# Entropy production of a mass-action network and its decomposition into routes

## Statement

A network of reversible steps $s=1,\dots,m$ connects intermediates with reservoirs at uniform temperature $T$ and pressure $p$. The forward and backward rates $r_s^+>0$ and $r_s^->0$ are amounts per area and time, and $J_s=r_s^+-r_s^-$ is the net rate. Under premises P1 to P4 below, the entropy production per area is

$$\sigma=R\sum_{s=1}^{m}(r_s^+-r_s^-)\ln\frac{r_s^+}{r_s^-}\;\ge 0. \tag{1}$$

Each term is non-negative by itself, and $\sigma=0$ holds if and only if $r_s^+=r_s^-$ for every step.

A route is a vector of step multiplicities $c_s$ that leaves all intermediates unchanged. At steady state the net rates are a combination $J_s=\sum_p R_p\,c_s^{(p)}$ of linearly independent routes, and

$$T\sigma=\sum_p R_p\mathcal A_p,\qquad \mathcal A_p=-\sum_k N_{kp}\,\mu_k. \tag{2}$$

Here $\mu_k$ is the electrochemical potential of reservoir species $k$, and $N_{kp}$ is its net stoichiometric coefficient in route $p$ (positive if produced). The potentials of the intermediates do not enter $\mathcal A_p$. The sum in (2) does not depend on the choice of independent routes. Its single terms do, and they can be negative.

## Premises and conventions

**P1. Species.** The intermediates $i$ include vacant surface sites. The reservoir species $k$ have fixed electrochemical potentials, and the electrons of each metal lead count as one such species. The coefficient $\nu_{js}=\nu_{js}^--\nu_{js}^+$ is that of species $j$ on the product side of step $s$ minus that on the reactant side.

**P2. Potentials.** With charge number $z_j$, electric potential $\varphi_j$ and activity $a_j$,
$$\mu_j=\mu_j^\circ+z_jF\varphi_j+RT\ln a_j .$$
For surface species, $a_j$ is the fraction of sites in state $j$. The Gibbs energy $G$ per area, electrical energy included, obeys $dG=\sum_j\mu_j\,dn_j$ at constant $T$ and $p$ for all changes that the steps produce.

**P3. Mass action.** The rates are $r_s^\pm=k_s^\pm\prod_j a_j^{\nu_{js}^\pm}$. The coefficients $k_s^\pm$ may depend on $T$ and on the electric potentials, but not on the activities. The two rates of a step are equal when its affinity
$$A_s=-\sum_j\nu_{js}\mu_j \tag{3}$$
is zero.

**P4. Surroundings.** Intermediates and reservoirs together exchange heat with a bath at $T$ and volume work at pressure $p$, and nothing else. The bath, the reservoirs and the transport between reservoirs and interface are reversible.

## Proof of the entropy formula

**Rate ratio and affinity.** Mass action gives
$$\ln\frac{r_s^+}{r_s^-}=\ln\frac{k_s^+}{k_s^-}-\sum_j\nu_{js}\ln a_j .$$
Let $a_j^{\rm eq}$ be activities at which $A_s=0$ at the same temperature and electric potentials. There the left side is zero by P3. Subtracting the two expressions removes the rate coefficients:
$$\ln\frac{r_s^+}{r_s^-}=-\sum_j\nu_{js}\ln\frac{a_j}{a_j^{\rm eq}} .$$
The same subtraction in (3) removes the standard and electrical terms and gives $A_s=-RT\sum_j\nu_{js}\ln(a_j/a_j^{\rm eq})$. Hence

$$A_s=RT\ln\frac{r_s^+}{r_s^-}. \tag{4}$$

**Entropy balance.** Let the intermediates and reservoirs absorb heat $\delta Q$ from the bath. The bath entropy changes by $-\delta Q/T$. At constant pressure with volume work alone, $\delta Q=dH$. The total entropy change is therefore
$$dS_{\rm tot}=dS-\frac{dH}{T}=-\frac{dG}{T}.$$
The steps change the amounts at the rates $dn_j/dt=\sum_s\nu_{js}J_s$. With P2 and (3),

$$T\sigma=-\frac{dG}{dt}=-\sum_s J_s\sum_j\nu_{js}\mu_j=\sum_s J_sA_s. \tag{5}$$

Inserting (4) gives the formula in (1).

**Sign.** For positive $a$ and $b$, the substitution $t=b+v(a-b)$ in $\ln(a/b)=\int_b^a dt/t$ gives
$$(a-b)\ln\frac ab=(a-b)^2\int_0^1\frac{dv}{b+v(a-b)} .$$
The denominator lies between $a$ and $b$ and is positive. The expression is thus positive for $a\ne b$ and zero for $a=b$. With $a=r_s^+$ and $b=r_s^-$, this proves the inequality in (1) term by term, together with its condition for equality. No steady state was assumed.

## Proof of the route decomposition

At steady state the amount of every intermediate is constant:
$$\sum_s\nu_{is}J_s=0\quad\text{for all intermediates } i .$$
The vector $J$ therefore lies in the null space of the matrix $\nu_{is}$ of the intermediates. This space has dimension $m$ minus the rank of that matrix. Any basis $c^{(p)}$ of it is a complete set of independent routes, and the coefficients $R_p$ in $J_s=\sum_pR_pc_s^{(p)}$ are unique.

Insert this expansion in (5):
$$T\sigma=\sum_pR_p\mathcal A_p,\qquad \mathcal A_p=\sum_sc_s^{(p)}A_s .$$
Split the species in (3) into intermediates and reservoirs:
$$\mathcal A_p=-\sum_i\mu_i\sum_s\nu_{is}c_s^{(p)}-\sum_k\mu_k\sum_s\nu_{ks}c_s^{(p)} .$$
The first inner sum is zero because $c^{(p)}$ is in the null space. The second inner sum is $N_{kp}$. This proves (2).

**Choice of routes.** The left side of (2) contains no routes, so the sum is the same for every basis. To see that single terms change, take two routes and replace $c^{(2)}$ by $c^{(2)}+\lambda c^{(1)}$. The same $J$ then requires
$$R_1'=R_1-\lambda R_2,\quad R_2'=R_2,\quad \mathcal A_1'=\mathcal A_1,\quad \mathcal A_2'=\mathcal A_2+\lambda\mathcal A_1 .$$
The first term becomes $R_1\mathcal A_1-\lambda R_2\mathcal A_1$. If $R_2\mathcal A_1\neq0$, a suitable $\lambda$ makes it negative, while the second term gains $\lambda R_2\mathcal A_1$ and the sum is unchanged.

## Application to a water electrolysis cell

The model cell has an anode and a cathode of equal area in an acidic electrolyte of uniform electric potential. Vacant sites are written $*$, and the electrons in the anode and cathode leads are $e_a$ and $e_c$. The steps are

- O1: $*+\mathrm{H_2O}\rightleftharpoons \mathrm{OH}^*+\mathrm H^++e_a$
- O2: $\mathrm{OH}^*\rightleftharpoons \mathrm O^*+\mathrm H^++e_a$
- O3: $\mathrm O^*+\mathrm{H_2O}\rightleftharpoons \mathrm{OOH}^*+\mathrm H^++e_a$
- O4: $\mathrm{OOH}^*\rightleftharpoons *+\mathrm{O_2}+\mathrm H^++e_a$
- V: $*+\mathrm H^++e_c\rightleftharpoons \mathrm H^*$
- H: $\mathrm H^*+\mathrm H^++e_c\rightleftharpoons *+\mathrm{H_2}$
- T: $2\mathrm H^*\rightleftharpoons 2\,*+\mathrm{H_2}$

Protons are treated as an intermediate. Water, oxygen, hydrogen and the two kinds of electrons are reservoir species.

**Routes.** The steady state requires a common net rate $J_O$ of O1 to O4, the $\mathrm H^*$ balance $J_V=J_H+2J_T$, and the proton balance $4J_O=J_V+J_H$. These are five independent conditions on seven net rates, so two independent routes remain. In the order (O1, O2, O3, O4, V, H, T) they may be taken as
$$c^{(1)}=(1,1,1,1,2,2,0),\qquad c^{(2)}=(1,1,1,1,4,0,2).$$
Comparing the entries for H and T gives $R_1=J_H/2$ and $R_2=J_T/2$. Both routes have the net reaction
$$2\,\mathrm{H_2O}+4e_c\to \mathrm{O_2}+2\,\mathrm{H_2}+4e_a .$$

**Route affinity.** Let $U$ be the potential of the anode lead minus that of the cathode lead, both of the same metal. Then $\mu_{e_a}-\mu_{e_c}=-FU$. Define the reversible voltage by $4FU_{\rm rev}=\mu_{\mathrm{O_2}}+2\mu_{\mathrm{H_2}}-2\mu_{\mathrm{H_2O}}$. Equation (2) gives
$$\mathcal A_1=\mathcal A_2=4F(U-U_{\rm rev}).$$
The current density is $j=4FJ_O=4F(R_1+R_2)$, so

$$T\sigma=j\,(U-U_{\rm rev}). \tag{6}$$

**Step overpotentials.** For $j>0$ define $\eta_s=J_sA_s/j$. By (1), (5) and (6),

$$\eta_s\ge0,\qquad \sum_s\eta_s=U-U_{\rm rev}. \tag{7}$$

For the anode steps $J_s=J_O$, and therefore $\eta_s=A_s/(4F)$.

**An internal loop.** The difference $c^{(2)}-c^{(1)}=(0,0,0,0,2,-2,2)$ changes no reservoir species and has zero affinity. In the basis formed by $c^{(1)}$ and this loop, the coefficients are $R_1+R_2$ and $R_2$. The loop can thus carry a rate without contributing to the sum (2).

## Numerical illustration

**Potential scale.** Electrode potentials $E_a$ and $E_c$ are measured from the value at which protons of this electrolyte and electrons are in equilibrium with the hydrogen reservoir. Then $\mu_{\mathrm H^+}+\mu_e=\tfrac12\mu_{\mathrm{H_2}}-FE$ at each electrode, and $U=E_a-E_c$.

**Rates.** Each electrode has a site density $N$. With $r_s^\pm=(N/N_A)\rho_s^\pm$, the turnover rates per site are modelled as

$$\rho_s^\pm=k_sX_s^\pm\exp\!\left(\pm\frac{F\varepsilon_s}{2RT}\right). \tag{8}$$

The fixed activities of protons, water and gases are contained in $k_s$ and $\varepsilon_s$. The equal division of the exponent between the two directions is an assumption of the model. By (4), the affinity is $A_s=F\varepsilon_s+RT\ln(X_s^+/X_s^-)$. Let $x_0,x_1,x_2,x_3$ be the anode fractions of $*$, $\mathrm{OH}^*$, $\mathrm O^*$, $\mathrm{OOH}^*$, with $x_4=x_0$, and let $\theta$ be the cathode fraction of $\mathrm H^*$. Comparison with (3) gives

| Step | $\varepsilon_s$ | $X_s^+$ | $X_s^-$ |
|---|---|---|---|
| O1 to O4 ($s=1,\dots,4$) | $E_a-E_s^\circ$ | $x_{s-1}$ | $x_s$ |
| V | $-E_c-w$ | $1-\theta$ | $\theta$ |
| H | $-E_c+w$ | $\theta$ | $1-\theta$ |
| T | $2w$ | $\theta^2$ | $(1-\theta)^2$ |

Here $FE_s^\circ$ is the Gibbs energy of anode step $s$ at equal site fractions, with $\mathrm H^++e_a$ replaced by $\tfrac12\mathrm{H_2}$. Likewise $Fw$ is the Gibbs energy of $*+\tfrac12\mathrm{H_2}\to\mathrm H^*$ at equal site fractions. Adding the four anode steps gives $\sum_sE_s^\circ=4U_{\rm rev}$.

**Data.** The temperature is 300 K, and the cathode is held 0.1 V below the zero of the scale, so $-E_c$ is 0.1 V. All other parameters are assumed:

- $E_1^\circ,\dots,E_4^\circ$ are 1.0, 1.3, 1.4 and 1.1 V, so that $U_{\rm rev}$ is 1.20 V;
- $w$ is 0.05 V;
- $k_s$ is 10 s⁻¹ for each anode step, 10 s⁻¹ for V, 1 s⁻¹ for H and 2 s⁻¹ for T;
- $N$ is 10¹⁵ cm⁻² on both electrodes.

**Cathode.** In terms of turnover rates, $\theta$ solves $J_V-J_H-2J_T=0$. The left side decreases strictly with $\theta$, is positive at $\theta=0$ and negative at $\theta=1$, so there is one solution, $\theta=$ 0.439. The proton balance then fixes the oxygen turnover rate $J_O=(J_H+J_T)/2$ at 5.26 s⁻¹ per anode site.

**Anode.** Write $b_s=\exp[F(E_a-E_s^\circ)/(2RT)]$ and $q=J_O/k_s$. The condition $J_O=k_s(b_sx_{s-1}-x_s/b_s)$ becomes
$$x_{s-1}=\frac{x_s}{b_s^2}+\frac{q}{b_s},\qquad s=4,3,2,1 .$$
Starting from $x_4=x_0$, these four relations close to
$$x_0=\frac{q\,D}{1-\prod_sb_s^{-2}},\qquad D=\frac1{b_1}+\frac1{b_1^2b_2}+\frac1{b_1^2b_2^2b_3}+\frac1{b_1^2b_2^2b_3^2b_4}.$$
For $E_a>U_{\rm rev}$ the product is below one. All fractions are then positive and decrease as $E_a$ rises. Their sum falls from infinity at $U_{\rm rev}$ towards zero, so $x_0+x_1+x_2+x_3=1$ has one solution, $E_a=$ 1.377 V. The cell voltage $U$ is 1.477 V.

**Result by steps.** The rates are per site.

| Step | $\rho_s^+$ / s⁻¹ | $\rho_s^-$ / s⁻¹ | $A_s$ / kJ mol⁻¹ | $\eta_s$ / mV |
|---|---|---|---|---|
| O1 | 5.26 | 0.00112 | 21.1 | 54.6 |
| O2 | 7.16 | 1.90 | 3.31 | 8.58 |
| O3 | 5.30 | 0.0394 | 12.2 | 31.7 |
| O4 | 5.26 | 1.72 × 10⁻⁵ | 31.5 | 81.6 |
| V | 14.8 | 1.67 | 5.44 | 35.1 |
| H | 7.98 | 0.0308 | 13.9 | 54.3 |
| T | 2.66 | 0.0911 | 8.42 | 10.7 |

The overpotentials add up to $U-U_{\rm rev}$, which is 276.6 mV, as (7) requires. Step O4 has the largest one, although $E_4^\circ$ is below $E_2^\circ$ and $E_3^\circ$. The four anode steps share one net rate, so their $\eta_s$ are ordered by the ratios $\rho_s^+/\rho_s^-$.

The step overpotential $\eta_s$ is plotted against $-E_c$ for the four steps that have the largest values at $-E_c=$ 0.1 V, with the temperature and all other parameters held at the values above. All four rise as the cathode is made more negative, but step H rises more steeply than O4 and overtakes it towards the right of the plot. The step with the largest overpotential thus depends on the operating point.

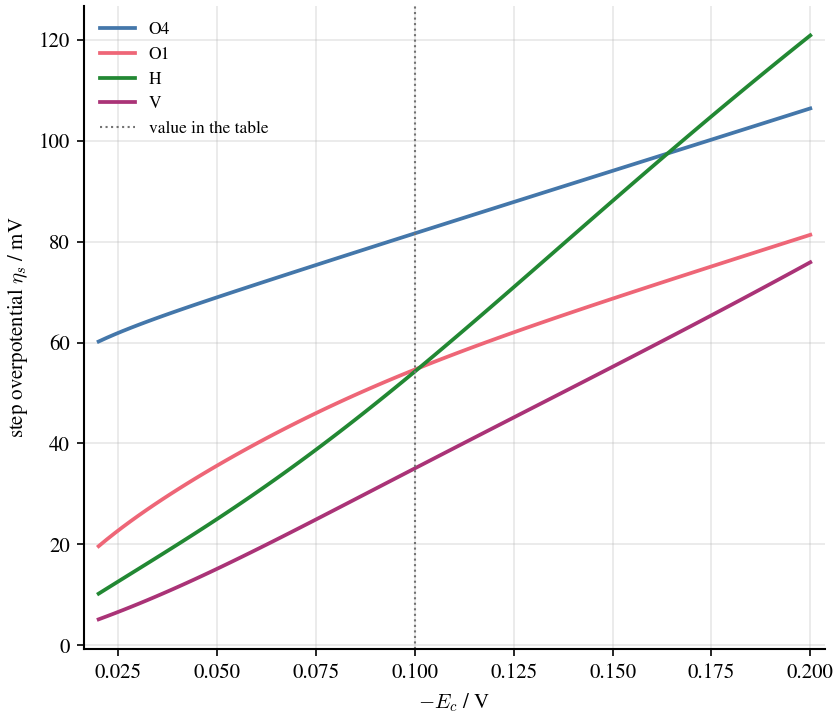

**Result by routes.** The current density $j$ is 3.37 mA cm⁻². Both routes have the affinity 107 kJ mol⁻¹. Their turnover rates are 3.98 s⁻¹ for route 1 and 1.29 s⁻¹ for route 2, and they dissipate 0.705 and 0.228 mW cm⁻². The sum $T\sigma=j(U-U_{\rm rev})$ is 0.933 mW cm⁻², and the entropy production $\sigma$ of the model cell is 31.1 mW m⁻² K⁻¹. The sum (1) over the seven steps gives this value of $\sigma$, and so does the sum (2) over the two routes after division by $T$.